The Kac–Uhlenbeck–Hemmer gas and its van der Waals limit

1. Premises

(P1) N identical classical rods lie on a line, with centres x₁ < … < x_N and gaps r_i = x_(i+1) − x_i. Every pair interacts through

φ(r) = +∞ for r < σ,  φ(r) = −aγ e^(−γr) for r ≥ σ.  (1)

The constants σ, a and γ are positive. The rod length is σ, the range of the attraction is 1/γ, and a is an energy times a length. The integrated attraction, −∫_σ^∞ φ dr = a e^(−γσ), tends to a as γ → 0.

(P2) The ensemble is isobaric, at temperature T > 0. The first rod is fixed and a force P > 0, the one-dimensional pressure, pushes on the last. Put β = 1/kT, s = βP and ν = βa. With U the sum of (1) over all pairs, the configurational partition function is

Y_N(s) = ∫ dr₁ … dr_(N−1) exp(−s Σ r_i − βU),  (2)

where each gap runs from σ to ∞. With Λ the thermal wavelength, the chemical potential μ, the length per rod ℓ and the density ρ are defined by

βμ = −lim(N→∞) (1/N) ln[Y_N/Λ^(N−1)],  ℓ = 1/ρ = ∂(βμ)/∂s at fixed T.

(P3) The limit N → ∞ is taken first, the limit γ → 0 afterwards.

The order matters. Without attraction each gap contributes the factor

h(s) = ∫_σ^∞ e^(−sr) dr = e^(−σs)/s,  (3)

so ℓ = σ + 1/s and P = ρkT/(1 − ρσ). At fixed N, |U| ≤ aγN²/2 vanishes with γ. The opposite order of limits therefore returns this hard-rod law, with no trace of a.

Plan: write Y_N as a power of one integral operator, show that its top eigenvalue is analytic for γ > 0, and confine that eigenvalue between two bounds that meet as γ → 0.

2. The Kac operator

The attraction couples all pairs, but it factorises over gaps: e^(−γ(x_j − x_i)) is the product of e^(−γr) over the gaps between rods i and j. One auxiliary oscillator can then carry the attraction along the chain.

Take operators with [c, c†] = 1, and put n = c†c and ξ = c + c†. On functions of ξ, c = ξ/2 + d/dξ, and the ground state |0⟩ is proportional to exp(−ξ²/4). Define

b = √(νγ),  D = exp(bξ/2 − b²/4).

The Baker–Campbell–Hausdorff formula, for two operators whose commutator is a number, gives D² = exp(bc†) exp(bc).

Let |w) = exp(wc†)|0⟩. Since c|w) = w|w), and since the component of |w) with m quanta is proportional to w^m,

D²|w) = e^(bw) |w + b),  e^(−tn)|w) = |w e^(−t)),  ⟨0|w) = 1.  (4)

Start from |0⟩ and walk along the chain. Apply D² at each rod and e^(−γrn) across each gap r. Let w_j be the label on arrival at rod j. By (4), w₁ = 0 and w_(j+1) = (w_j + b) e^(−γr_j). By induction,

w_j = b Σ(i<j) e^(−γ(x_j − x_i)).

Rod j contributes the factor exp(bw_j). Since b² = βaγ, the exponents add up to Σ_j bw_j = −βU. Hence

e^(−βU) = ⟨0| D² e^(−γr_(N−1) n) D² … D² e^(−γr₁n) D² |0⟩.  (5)

Each gap now appears in a single factor, so the integrals in (2) can be done one by one. Split each D² into D·D and define

A(r) = D e^(−γrn) D,  K(s) = ∫_σ^∞ e^(−sr) A(r) dr = D h(s + γn) D.  (6)

K is the Kac operator. With |v⟩ = D|0⟩,

Y_N(s) = ⟨v| K(s)^(N−1) |v⟩.  (7)

K is an integral operator in ξ. With q = e^(−γr), Mehler's formula gives the kernel of e^(−γrn) as

M(ξ₁, ξ₂) = [2π(1 − q²)]^(−1/2) exp[−((1 + q²)(ξ₁² + ξ₂²) − 4qξ₁ξ₂)/(4(1 − q²))].

The kernel of A(r) is M(ξ₁, ξ₂) exp[b(ξ₁ + ξ₂)/2 − b²/2].

3. The pressure is analytic for γ > 0

Step 1: compactness. A(r) has the form C†C with C = e^(−γrn/2) D, so it is positive semidefinite. Its trace is the Gaussian integral of its kernel along the diagonal:

Tr A(r) = (1 − q)^(−1) exp[b²q/(1 − q)].  (8)

This grows with q, and q ≤ e^(−γσ) < 1. The trace norm of A(r) is thus bounded for r ≥ σ, and the integral (6) converges in trace norm for Re s > 0. So K(s) is compact and analytic in that half-plane. For real s it is self-adjoint and positive semidefinite.

Step 2: a simple top eigenvalue. For real s > 0 the kernel of K is strictly positive. Jentzsch's theorem states that a compact self-adjoint integral operator with such a kernel has a simple largest eigenvalue, with a positive eigenfunction. Write the eigenvalues as λ₀ > λ₁ ≥ … ≥ 0 and the normalised eigenfunctions as ψ_m.

Step 3: the thermodynamic limit. Both v and ψ₀ are positive functions, so ⟨ψ₀|v⟩ > 0. By (7), Y_N/λ₀^(N−1) lies between ⟨ψ₀|v⟩² and ⟨v|v⟩ for every N. Therefore

βμ = ln(Λ/λ₀),  ℓ = −λ₀′/λ₀,  (9)

where primes on λ₀ and K denote d/ds. By the Kato–Rellich theorem, a simple isolated eigenvalue of an analytic family of operators is analytic. So λ₀(s) and ℓ(s) are analytic for all s > 0.

Step 4: monotonicity. First- and second-order perturbation theory give

λ₀′ = ⟨ψ₀|K′|ψ₀⟩,

λ₀″ = ⟨ψ₀|K″|ψ₀⟩ + 2 Σ(m≥1) |⟨ψ_m|K′|ψ₀⟩|²/(λ₀ − λ_m).

By (6), p(r) = e^(−sr) ⟨ψ₀|A(r)|ψ₀⟩/λ₀ is a positive, normalised probability density on r ≥ σ. Each derivative of K brings down a factor −r. Thus ℓ is the mean of r under p, and ℓ > σ. The sum in λ₀″ is non-negative, so

−dℓ/ds = λ₀″/λ₀ − (λ₀′/λ₀)² ≥ variance of r under p > 0.  (10)

Hence ℓ decreases strictly, and ln λ₀ is convex in s.

Step 5: the range of ℓ. Since U ≤ 0, Y_N ≥ h^(N−1) and λ₀ ≥ h(s). If ℓ stayed bounded as s → 0, then ln λ₀ would stay bounded by (9), whereas h diverges. If ℓ exceeded σ + δ for all s, with some δ > 0, then λ₀ would decay at least as fast as e^(−(σ+δ)s) and fall below h. So ℓ runs through all values between ∞ and σ.

The map s → ρ is therefore analytic, has a positive derivative, and covers 0 < ρ < 1/σ. The analytic inverse function theorem gives the first result:

For γ > 0 and every T > 0, P is an analytic, strictly increasing function of ρ on 0 < ρσ < 1. No isotherm has a flat part or a kink.

4. Two bounds on the top eigenvalue

Use normalised coherent states |z⟩ = exp(−|z|²/2)|z), with z complex. They obey the completeness relation ∫ (d²z/π) |z⟩⟨z| = 1. Writing D = exp(−b²/8) exp(bc†/2) exp(bc/2) and applying it as in (4),

D|z⟩ = exp(b Re z + ib Im z/2) |z + b/2⟩.  (11)

For a variable η ≥ 0 with the dimension of a density, define

F(η, s) = 2νη − σ(s + νη²) − ln[σ(s + νη²)],  Φ(s) = max over η of F(η, s).  (12)

Equivalently, σe^F = e^(2νη) h(s + νη²). The maximum exists because F is continuous and tends to −∞ as η → ∞.

Lower bound. Let χ(η) be the coherent state with real label z = w − b/2, where w = η√(ν/γ). Then bz = νη − νγ/2, and (11) gives Dχ(η) = exp(νη − νγ/2)|w⟩. For real labels, (4) gives

⟨w₁|e^(−tn)|w₂⟩ = exp[−(w₁ − w₂)²/2 − w₁w₂(1 − e^(−t))].

Insert both into (6):

⟨χ(η₁)|K|χ(η₂)⟩ = Ω e^(ν(η₁ + η₂ − γ)) ∫_σ^∞ exp[−sr − νη₁η₂(1 − e^(−γr))/γ] dr,  (13)

where the overlap of the two states is

Ω = ⟨χ(η₁)|χ(η₂)⟩ = exp[−ν(η₁ − η₂)²/(2γ)].  (14)

Set η₁ = η₂ = η and use 1 − e^(−γr) ≤ γr. The integral in (13) is then at least h(s + νη²). By the Rayleigh–Ritz principle λ₀ is at least the diagonal element, for every η. Choosing the best η,

λ₀(s) ≥ σ exp[Φ(s) − νγ].  (15)

Upper bound. For t > 0,

e^(−tn) = e^t ∫ (d²z/π) exp[−(e^t − 1)|z|²] |z⟩⟨z|.

To check this, take matrix elements between number states. The angular integral removes the off-diagonal ones. With y = |z|², the diagonal element for m quanta is e^t ∫_0^∞ exp(−e^t y) (y^m/m!) dy = e^(−tm), as required.

Insert this representation into (6) and use (11):

K = ∫ (d²z/π) W(z) |z + b/2⟩⟨z + b/2|,

W(z) = e^(2b Re z) ∫_σ^∞ exp[−(s − γ)r − (e^(γr) − 1)|z|²] dr.

Take γ < s and write |z| = η√(ν/γ). Since Re z ≤ |z| and e^(γr) − 1 ≥ γr,

W(z) ≤ e^(2νη) h(s − γ + νη²) ≤ σ exp Φ(s − γ).

The projectors are positive, and the shifted states are still complete. So K is at most this constant times the identity:

λ₀(s) ≤ σ exp Φ(s − γ).  (16)

The bounds meet. From (12),

−∂F/∂s = σ + 1/(s + νη²) ≤ σ + 1/s.  (17)

Integration from s − γ to s gives Φ(s − γ) ≤ Φ(s) + γσ + ln[s/(s − γ)]. With (15) and (16), for 0 < γ < s,

−νγ ≤ ln(λ₀/σ) − Φ(s) ≤ γσ + ln[s/(s − γ)].  (18)

Both ends vanish with γ. At every s > 0, therefore, λ₀ → σe^Φ and βμ → ln(Λ/σ) − Φ(s). The eigenvalue problem has become the maximisation of a function of one variable.

5. The van der Waals equation and the critical point

Differentiate (12):

∂F/∂η = 2ν[1 − ση − η/(s + νη²)].  (19)

This is positive at η = 0 and negative for η ≥ 1/σ, so every maximum lies in between. In that interval define

S(η) = η/(1 − ση) − νη².

Then (19) becomes

∂F/∂η = 2ν(1 − ση)[s − S(η)]/(s + νη²).  (20)

The stationary points solve S(η) = s. Maxima lie where S crosses the level s upwards, minima where it crosses downwards. At any stationary point, (17) and (19) give

−∂F/∂s = 1/η.  (21)

Suppose the global maximiser is unique. By Danskin's envelope theorem, Φ is then differentiable, with dΦ/ds = ∂F/∂s = −1/η. When convex functions converge pointwise, their derivatives converge wherever the limit is differentiable. This applies to ln(λ₀/σ) by (10) and (18), so ℓ → 1/η.

The maximiser is thus the limiting density, η = ρ. The condition s = S(ρ), multiplied by kT, reads

P = ρkT/(1 − ρσ) − aρ².  (22)

Uniqueness is decided by the shape of S, which runs from 0 at η = 0 to +∞ at η = 1/σ. Its slope is

dS/dη = 1/(1 − ση)² − 2νη,

which is negative where 2νη(1 − ση)² > 1. The function η(1 − ση)² has a single maximum in the interval, of height 4/(27σ), at ση = 1/3. So S increases strictly if 8ν/(27σ) ≤ 1, and has one falling stretch otherwise. The borderline is the critical point:

ρ_c σ = 1/3,  kT_c = 8a/(27σ),  P_c = a/(27σ²).  (23)

P_c follows from (22) as 4a/(27σ²) − a/(9σ²). For T ≥ T_c, F has a single maximum at every s, and (22) holds at all densities.

6. The Maxwell construction

Let T < T_c. Now S rises to a local maximum at η₋, falls to a local minimum at η₊, and rises again. For s between max(0, S(η₊)) and S(η₋), F has two maxima, a gas root ρ_g and a liquid root ρ_l > ρ_g, with a minimum between them. By (12), the higher maximum sets λ₀. Define

Δ(s) = F(ρ_l, s) − F(ρ_g, s).

Both roots are stationary points, so (21) gives

dΔ/ds = 1/ρ_g − 1/ρ_l > 0.

At the upper end of the interval the gas maximum merges with the minimum, so Δ > 0 there. At the lower end there are two cases. If S(η₊) > 0, the liquid maximum merges with the minimum, and Δ < 0. Otherwise s → 0; then F(ρ_g, s) ≥ F(0, s) → +∞ while F(ρ_l, s) stays finite, and again Δ < 0.

Hence Δ has one zero, s* = βP*. The gas root is the global maximiser below s*, the liquid root above it. The limiting density jumps from ρ_g to ρ_l at s*.

To identify s*, follow F along the curve of stationary points. There s + νη² = η/(1 − ση), so

f(η) = F(η, S(η)) = 2νη − ση/(1 − ση) − ln[ση/(1 − ση)].

Differentiation gives df/dη = −(1/η) dS/dη. Coexistence means

S(ρ_g) = S(ρ_l) = s*,  f(ρ_g) = f(ρ_l),  (24)

that is, equal pressures and equal chemical potentials. Integrate df from ρ_g to ρ_l by parts, with ℓ = 1/η:

0 = s*(1/ρ_g − 1/ρ_l) − ∫ S(1/ℓ) dℓ,

where ℓ runs from 1/ρ_l to 1/ρ_g. Multiplied by kT, with the same limits, this is Maxwell's equal-area rule:

∫ [kT/(ℓ − σ) − a/ℓ²] dℓ = P*(1/ρ_g − 1/ρ_l).  (25)

It remains to pass from fixed pressure to fixed density. Fix ρ. Put s₀ = s* if T < T_c and ρ_g ≤ ρ ≤ ρ_l, with the roots taken at s*; put s₀ = S(ρ) otherwise. For small δ > 0, the limiting densities at s₀ − δ and s₀ + δ lie below and above ρ. The same is then true for all sufficiently small γ. By the monotonicity (10), βP at density ρ lies within δ of s₀.

This proves the second result:

Under (P1)–(P3), the pressure at each density 0 < ρ < 1/σ tends to the van der Waals value (22), except for T < T_c and ρ_g ≤ ρ ≤ ρ_l. There it tends to the constant P* fixed by (25).

7. The transition as an eigenvalue degeneracy

Section 3 rested on the strict inequality λ₁ < λ₀. Consider what happens to it as γ → 0.

Take two trial states χ(η₁) and χ(η₂), with η₁ ≠ η₂. Their overlap (14) vanishes exponentially in 1/γ. By (13), the off-diagonal element of K is at most Ω e^(ν(η₁ + η₂)) h(s), so it vanishes too. In the diagonal elements the integrand is bounded by e^(−sr), and dominated convergence gives

⟨χ(η)|K|χ(η)⟩ → σ exp F(η, s).  (26)

In the plane of the two states, K thus becomes diagonal. The min–max principle gives

lim inf λ₁ ≥ σ exp min[F(η₁, s), F(η₂, s)].

Choose η₁ and η₂ arbitrarily close to a global maximiser. It follows that λ₁/λ₀ → 1 at every s > 0: the top eigenvalue does not stay isolated. Whether a kink results depends on the slopes in s of the levels (26) that reach the top.

If the global maximiser is unique, these levels all have η approaching it. They share the logarithmic slope −1/ρ, and Φ is differentiable.

At s = s* and T < T_c, the two states χ(ρ_g) and χ(ρ_l) both reach the top. Since 0 ≤ K ≤ λ₀, each satisfies

‖(λ₀ − K)χ‖² ≤ λ₀ ⟨χ|(λ₀ − K)|χ⟩ → 0.

In the limit they are orthogonal eigenvectors with the same eigenvalue. By (21), their logarithmic slopes differ: −1/ρ_g and −1/ρ_l. The gas and liquid levels cross at s*, and the top eigenvalue passes from one to the other. By (9), the resulting kink is the jump 1/ρ_g − 1/ρ_l in the length per rod. For γ > 0, Jentzsch's theorem forbids a crossing at the top, and the isotherm is analytic.

8. Illustration: a model C₆₀ chain

Model each molecule as a spherical shell of diameter d, with 60 sites spread uniformly over it. The centres are confined to a line. Sites on different shells, a distance y apart, interact through C₁₂/y¹² − C₆/y⁶. The assumed parameters are

d = 0.7 nm,  C₆ = 20 eV Å⁶,  C₁₂ = 35000 eV Å¹².

All the numbers below belong to this model.

Seen from an outside point at distance r from the centre, the mean of a function g(y) over a shell is (1/(rd)) ∫ y g(y) dy, with y from r − d/2 to r + d/2. Apply this once for each shell to g = y^(−m). For centres a distance r > d apart, the mean is

J_m(r) = [(r − d)^(3−m) − 2r^(3−m) + (r + d)^(3−m)]/[(m − 2)(m − 3)d²r].

The potential between two molecules is

u(r) = 60² [C₁₂ J₁₂(r) − C₆ J₆(r)].

Fit the rod model by two conventions. The rod length σ is the zero of u. The constant a, the integrated attraction of (1) as γ → 0, is set equal to −∫_σ^∞ u dr. Numerically,

σ = 0.950 nm,  a = 0.0557 eV nm.

By (23), the limit γ → 0 has its critical point at

T_c = 202 K,  ρ_c = 0.351 nm⁻¹,  P_c = 0.367 pN.

Take T = 0.9 T_c = 182 K. Solving (24) gives

ρ_g σ = 0.142,  ρ_l σ = 0.552,  P* = 0.647 P_c = 0.237 pN.

At this force the length per molecule drops from 6.69 nm to 1.72 nm.

The pressure P in the limit γ → 0 is plotted against the length per molecule ℓ at T = 182 K, with σ and a as fitted above. It follows the van der Waals equation (22) except between 1/ρ_l and 1/ρ_g, where the constant P* = 0.237 pN replaces the loop. The loop encloses equal areas below and above this flat segment, as (25) requires.

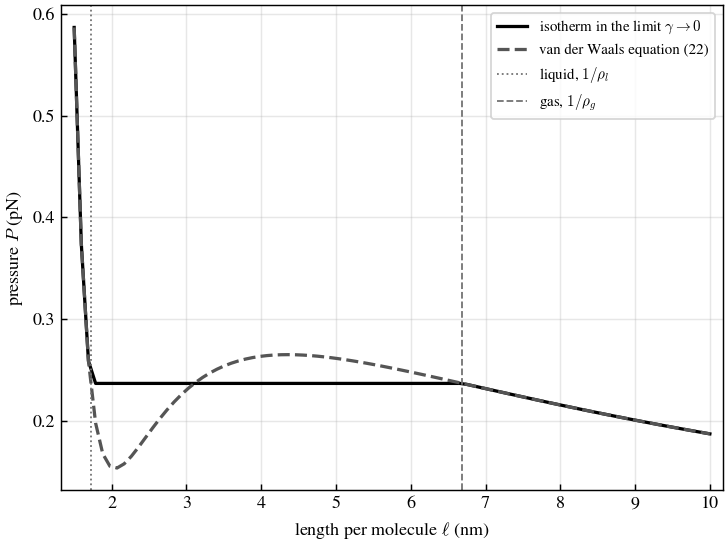

Now keep σ, a and T, and assume a finite range with γσ = 0.01. This satisfies the condition γ < s* of (18), since s*σ = 0.0899. The gas and liquid trial states have the overlap Ω = 1.9 × 10⁻¹⁴. By (18), the chemical potential at P* lies at most 2.0 meV below and at most 0.59 meV above its van der Waals value. By Section 3, this chain still passes from the gas density to the liquid density along an analytic, strictly rising isotherm; the flat segment at P* forms in the limit γ → 0.